Dear colleague,

In a conserving theory of a Fermi liquid the electron density fixes the size of the Fermi sphere. This is Luttinger's theorem, and it gives you a test for a self-energy fitted to a spectrum. I set out the theorem and the test as a problem with its solution.

\section*{Problem}

Treat the conduction electrons of sodium as a homogeneous, spin-degenerate gas at zero temperature on a neutralising background, with bare dispersion $\varepsilon_k=\hbar^2k^2/2m$ and $m$ the free-electron mass. This is an assumed model, and the numbers below belong to it. Without interaction its Fermi wave number is $k_0=0.92\,\text{\AA}^{-1}$. Write $n_0$ for its density and $\varepsilon_F=\hbar^2k_0^2/2m$.

(a) Under the premises stated below, show that the interacting gas of the same density has the Fermi wave number $k_F=k_0$.

(b) Check the central identity of the proof on one second-order diagram, in which a matrix element $V$ couples a pair of empty levels to a pair of filled ones. Measured from the chemical potential, the assumed levels are $\xi_1=1$ eV, $\xi_2=2$ eV, $\xi_3=-0.5$ eV and $\xi_4=-1.5$ eV, and the assumed coupling is $V=0.5$ eV.

(c) Find the density, the Fermi volume and the quantum-oscillation frequency. Find how the radius and the frequency change when the gas is diluted as much as sodium expands on warming by $\Delta T=10$ K. Use the linear expansion coefficient $\alpha=71$ ppm/K (compiled room-temperature value for the polycrystal, listed by Wikipedia), taken as constant over this interval.

(d) Suppose that you describe a spectrum by the trial self-energy
\begin{equation}
\Sigma(z)=\Sigma_0-\frac{\lambda\,\Omega^2 z}{\Omega^2-z^2}
\label{eq:trial}
\end{equation}
at all wave numbers and all complex energies $z$, with the assumed parameters $\lambda=0.25$ and $\Omega=1$ eV. The real constant $\Sigma_0$ and the chemical potential $\mu$ obey $\mu-\Sigma_0=\varepsilon_F$, which puts the Fermi surface at $k_0$. How many electrons does this spectrum hold? Can it come from a self-consistent conserving approximation?

\section*{Conventions and premises}

Frequencies are measured in energy units and counted from $\mu$. On the imaginary axis $z=i\omega$, Dyson's equation reads
\begin{equation}
G(k,i\omega)=\frac{1}{i\omega+\mu-\varepsilon_k-\Sigma(k,i\omega)} .
\label{eq:dyson}
\end{equation}
The trace includes both spins, and the frequency integral is done first:
\begin{equation}
\mathrm{Tr}\,X=2\int\frac{d^3k}{(2\pi)^3}\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,X(k,i\omega),
\qquad n=\mathrm{Tr}\left[G\exp(i\omega0^+)\right].
\end{equation}
I use three premises.

\begin{enumerate}
\item The theory is $\Phi$-derivable and self-consistent. The functional $\Phi[G]$, taken per unit volume, is a sum of closed skeleton diagrams with an instantaneous interaction. Its first variation is $\delta\Phi=\mathrm{Tr}[\Sigma\,\delta G]$, evaluated at the $G$ that solves Eq.~(\ref{eq:dyson}). The diagrams converge, and this variation gives their change to first order in a small frequency shift.
\item The self-energy is regular and causal. It is continuously differentiable in $\omega$ and real at $\omega=0$. At large $|\omega|$ it tends to a real constant, with a derivative that falls at least as fast as $\omega^{-2}$. Its imaginary part vanishes or has the sign of $-\omega$.
\item The energy $E_k=\varepsilon_k+\Sigma(k,0)-\mu$ has a single zero, at which it passes from negative to positive values. This zero defines $k_F$.
\end{enumerate}

\section*{Solution}

\subsection*{(a) The theorem}

Replace $G(k,i\omega)$ by $G(k,i\omega+i\nu)$ in every line of every diagram of $\Phi$. At each vertex one fermion line enters and one leaves, so the frequency passed to the interaction is a difference from which $\nu$ cancels. At zero temperature each loop frequency runs continuously over the whole real line. Renaming $\omega+\nu$ as $\omega$ in every fermion loop therefore restores the original integral, and $\Phi$ does not depend on $\nu$.

Now compute the same change from the first variation, moving the shift from $G$ to $\Sigma$ by a change of variable. To first order in $\nu$,
\begin{equation}
\begin{aligned}
0&=\mathrm{Tr}\left\{\Sigma(i\omega)\left[G(i\omega+i\nu)-G(i\omega)\right]\right\}\\
&=\mathrm{Tr}\left\{\left[\Sigma(i\omega-i\nu)-\Sigma(i\omega)\right]G(i\omega)\right\}
=-i\nu\,\mathrm{Tr}\left[G\,\frac{\partial\Sigma}{\partial(i\omega)}\right].
\end{aligned}
\end{equation}
The Luttinger integral thus vanishes:
\begin{equation}
I\equiv\mathrm{Tr}\left[G\,\frac{\partial\Sigma}{\partial(i\omega)}\right]=0 .
\label{eq:I}
\end{equation}

To connect $I$ with the density, take $k\neq k_F$ and define the ratio $R(z)=G^{-1}(k,z)/(z-E_k)$. Dyson's equation gives $\partial_zG^{-1}=1-\partial_z\Sigma$, and hence
\begin{equation}
G=\frac{1}{z-E_k}+\frac{\partial\ln R}{\partial z}+G\,\frac{\partial\Sigma}{\partial z}.
\label{eq:split}
\end{equation}
Integrate this along $z=i\omega$ with the factor $\exp(i\omega0^+)$. In the first term that factor closes the contour in the left half-plane, and the result is the step function $\theta(-E_k)$. The other two terms fall at least as fast as $\omega^{-2}$, so the factor can be dropped from them.

The second term is a total derivative. By premise 2, the numerator and the denominator of $R$ both have imaginary parts with the sign of $\omega$. For $\omega\neq0$ their phases thus differ by less than $\pi$, and $R$ stays off the negative real axis. At $\omega=0$ both equal $-E_k$, so $R=1$. The principal logarithm is therefore continuous along the whole path. It vanishes at both ends, where $R\to1$, and the second term integrates to zero. The occupation per spin is
\begin{equation}
f_k=\theta(-E_k)+\int_{-\infty}^{\infty}\frac{d\omega}{2\pi}\,G\,\frac{\partial\Sigma}{\partial(i\omega)} .
\label{eq:fk}
\end{equation}
Summing over spin and wave vector, with premise 3, gives
\begin{equation}
n=2\int\frac{d^3k}{(2\pi)^3}\,\theta\big(\mu-\varepsilon_k-\Sigma(k,0)\big)+I
=\frac{k_F^3}{3\pi^2}+I .
\label{eq:count}
\end{equation}
This count rests on premises 2 and 3. Premise 1 adds $I=0$, and we obtain Luttinger's theorem,
\begin{equation}
n=\frac{k_F^3}{3\pi^2}.
\label{eq:lutt}
\end{equation}
The free gas obeys the same relation with $k_0$, so equal densities imply $k_F=k_0$. The chemical potential adjusts to keep the surface in place: the condition $E_{k_F}=0$ requires $\mu=\varepsilon_F+\Sigma(k_0,0)$.

\subsection*{(b) One diagram}

The shift argument made no use of Dyson's equation, so we may check it with the propagators $G_j=1/(i\omega-\xi_j)$, provided that we derive the self-energies from these same propagators. The trace becomes a sum over the four levels with a frequency integral for each. The diagram is
\begin{equation}
\Phi_4=-V^2\int\frac{d\omega_1\,d\omega_2\,d\omega_3}{(2\pi)^3}\,
G_1(i\omega_1)G_2(i\omega_2)G_3(i\omega_3)G_4(i\omega_1+i\omega_2-i\omega_3).
\end{equation}
Put $A=\xi_1+\xi_2>0$, $B=\xi_3+\xi_4<0$ and $D=A-B$. At a fixed pair frequency $\eta=\omega_1+\omega_2$, the residue theorem gives $1/(A-i\eta)$ for the empty pair and $1/(i\eta-B)$ for the filled pair. Then
\begin{equation}
\Phi_4=-V^2\int\frac{d\eta}{2\pi}\,\frac{1}{(A-i\eta)(i\eta-B)}=-\frac{V^2}{D}.
\end{equation}
With $D=5$ eV this is $\Phi_4=-50$ meV. A common frequency shift replaces each $\xi_j$ by $\xi_j-i\nu$ and leaves $D$ unchanged, which displays the invariance.

Removing line 1 or line 3 from the diagram gives
\begin{equation}
\Sigma_1=\frac{V^2}{i\omega+\xi_2-B},\qquad
\Sigma_3=\frac{V^2}{i\omega+\xi_4-A},
\end{equation}
and $\Sigma_2$ and $\Sigma_4$ follow by exchanging the labels within each pair. Each $\Sigma_j$ has its pole on the opposite side of the imaginary axis from that of $G_j$. Closing the contour around the pole of $G_j$, clockwise for an empty level and anticlockwise for a filled one, we find for $I_j=\int(d\omega/2\pi)\,G_j\,\partial\Sigma_j/\partial(i\omega)$
\begin{equation}
I_1=I_2=\frac{V^2}{D^2},\qquad I_3=I_4=-\frac{V^2}{D^2},\qquad
\frac{V^2}{D^2}=\left(\frac{0.5\ \mathrm{eV}}{5\ \mathrm{eV}}\right)^2=0.0100.
\end{equation}
The four terms are separately nonzero, and their sum is zero. Equation~(\ref{eq:I}) is thus a statement about the sum over states. It allows the occupations in Eq.~(\ref{eq:fk}) to depart from a step, provided that the weight gained outside the Fermi sphere equals the weight lost inside.

\subsection*{(c) The sodium sphere}

With $k_F=k_0$, Eq.~(\ref{eq:lutt}) gives the density and the Fermi volume $\mathcal V_F$ of the interacting gas:
\begin{equation}
n_0=\frac{(0.92\,\text{\AA}^{-1})^3}{3\pi^2}=26.3\ \mathrm{nm}^{-3},\qquad
\mathcal V_F=\frac{4\pi}{3}k_0^3=3.26\,\text{\AA}^{-3}.
\end{equation}
The bare Fermi energy is
\begin{equation}
\varepsilon_F=(3.81\ \mathrm{eV}\,\text{\AA}^2)\,(0.92\,\text{\AA}^{-1})^2=3.22\ \mathrm{eV}.
\end{equation}
For semiclassical closed orbits in a weak magnetic field, Onsager's relation gives the frequency $F$ of the oscillations in the inverse field as $\hbar/(2\pi e)$ times the extremal cross-section of the Fermi surface, with $e$ the elementary charge. The cross-section is $\pi k_F^2$, so
\begin{equation}
F=\frac{\hbar k_F^2}{2e}=(329\ \mathrm{T\,nm^2})\,(9.2\ \mathrm{nm}^{-1})^2=2.79 \times 10^{4}\ \mathrm{T}.
\end{equation}
Under the three premises, this frequency is independent of the strength of the interaction.

For the dilution, compare the ground states at two densities with the same number of electrons. Lengths grow by the factor $1+\alpha\Delta T$, so the density is divided by $(1+\alpha\Delta T)^3$. Equation~(\ref{eq:lutt}) holds at both densities, whence
\begin{equation}
\begin{aligned}
\frac{\Delta k_F}{k_F}&=\frac{1}{1+\alpha\Delta T}-1=-0.0709\,\%,\\
\Delta F&=F\left[\frac{1}{(1+\alpha\Delta T)^2}-1\right]=-39.5\ \mathrm{T}.
\end{aligned}
\end{equation}

\subsection*{(d) The trial self-energy}

Introduce the pure numbers $x=\omega/\varepsilon_F$, $y=k/k_0$ and $b=\Omega/\varepsilon_F=0.310$, together with
\begin{equation}
w(x)=\frac{\lambda b^2x}{b^2+x^2},\qquad u(x)=x+w(x).
\end{equation}
Equation~(\ref{eq:trial}) becomes $\Sigma=\Sigma_0-i\varepsilon_Fw$, which satisfies premise 2. Also $E_k=\varepsilon_F(y^2-1)$ satisfies premise 3 with $k_F=k_0$. We may therefore use Eq.~(\ref{eq:count}) in the form $n=n_0+I$, and it remains to evaluate $I$.

We have $G^{-1}=\varepsilon_F(1+iu-y^2)$ and $\partial\Sigma/\partial(i\omega)=-w'(x)$, and the sum over spin and wave vector is $3n_0\int y^2\,dy$. Thus
\begin{equation}
\frac{I}{n_0}=-3\int_0^\infty dy\int_{-\infty}^{\infty}\frac{dx}{2\pi}\,w'(x)\,\frac{y^2}{1+iu-y^2}.
\end{equation}
Since $w$ vanishes at both infinities, $w'$ integrates to zero, and we may add 1 to the last fraction. It becomes $a/(a-y^2)$ with $a=1+iu$. The double integral now converges absolutely, so we can integrate over $y$ first. For $x>0$, with the principal square root,
\begin{equation}
\int_0^\infty\frac{a\,dy}{a-y^2}=-\frac{i\pi}{2}\sqrt a ,
\end{equation}
and negative $x$ contributes the complex conjugate. Adding the two halves and integrating by parts gives
\begin{equation}
\begin{aligned}
\frac{I}{n_0}&=-\frac32\int_0^\infty w'\,\mathrm{Im}\sqrt{1+iu}\;dx\\
&=\frac34\int_0^\infty w\,(1+w')\,\mathrm{Re}\,\frac{1}{\sqrt{1+iu}}\;dx .
\end{aligned}
\label{eq:excess}
\end{equation}
The smallest value of $w'$ is $-\lambda/8$, reached at $x^2=3b^2$. For $0<\lambda<8$ every factor in the last integrand is therefore positive, and $I>0$. Numerical integration with our parameters gives
\begin{equation}
\frac{I}{n_0}=0.0470,\qquad n=n_0+I=27.5\ \mathrm{nm}^{-3}.
\end{equation}

You can confirm this by counting the occupied spectral weight directly. For real energies $z=\varepsilon_Ft$, the poles of $G$ lie at
\begin{equation}
y^2=P(t)\equiv1+t+\frac{\lambda b^2t}{b^2-t^2}
\end{equation}
and carry the weights $1/P'(t)$. At the Fermi surface this is the quasiparticle weight $Z=1/(1+\lambda)=0.800$. The function $P$ increases on each of its three branches. The occupied states, with $t<0$ and $P>0$, fill the two intervals $t_1<t<0$ and $t_2<t<-b$, where $t_1$ and $t_2$ are the negative zeros of $P$. The upper interval begins at $\varepsilon_Ft_1=-0.947$ eV and the lower one at $\varepsilon_Ft_2=-3.31$ eV. Because $2y\,dy=P'\,dt$, the weighted measure $3y^2\,dy/P'$ equals $\frac32\sqrt P\,dt$, and
\begin{equation}
\frac{n}{n_0}=\frac32\int_{t_1}^{0}\sqrt P\,dt+\frac32\int_{t_2}^{-b}\sqrt P\,dt
=0.3795+0.6674=1.0470,
\end{equation}
in agreement with Eq.~(\ref{eq:excess}).

The trial spectrum holds $4.70\,\%$ more electrons than its Fermi sphere encloses. A gas of this density that obeyed Eq.~(\ref{eq:lutt}) would have an oscillation frequency higher by $F[(n/n_0)^{2/3}-1]=865$ T, a larger change than the dilution in part (c) produces. Premise 1 requires $I=0$, whereas Eq.~(\ref{eq:excess}) gives $I>0$. So although the form (\ref{eq:trial}) is causal and has a quasiparticle pole at the right Fermi radius, it cannot be the self-energy of a self-consistent $\Phi$-derivable approximation for this gas.

Equation~(\ref{eq:excess}) shows that this failure is not peculiar to our parameters, and the figure plots its excess density $I/n_0$ against $\lambda$ for three values of $\Omega$, with $\varepsilon_F=3.22$ eV and the Fermi surface held at $k_0$. The excess grows with both $\lambda$ and $\Omega$, and the curves meet the line $I=0$ of Luttinger's theorem only at $\lambda=0$, where the self-energy is a constant. Our example lies on the middle curve, with $4.70\,\%$ at $\lambda=0.25$.

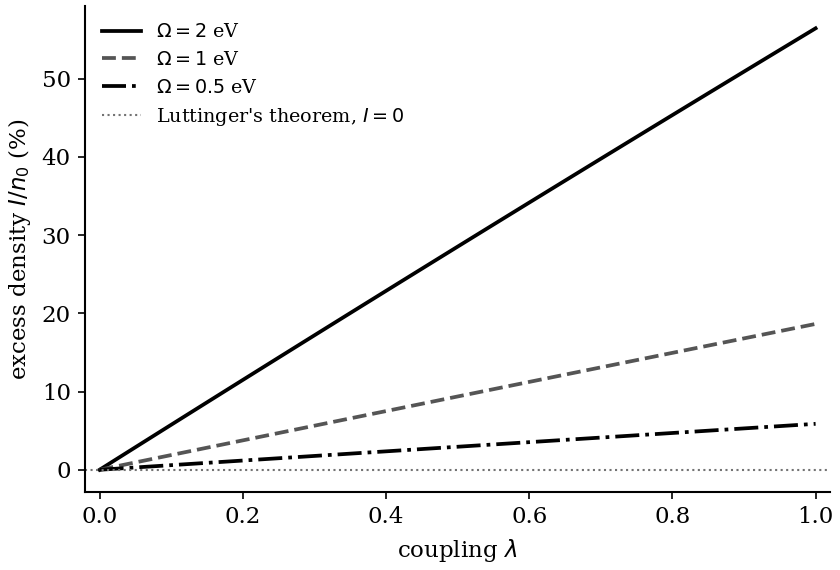

Best regards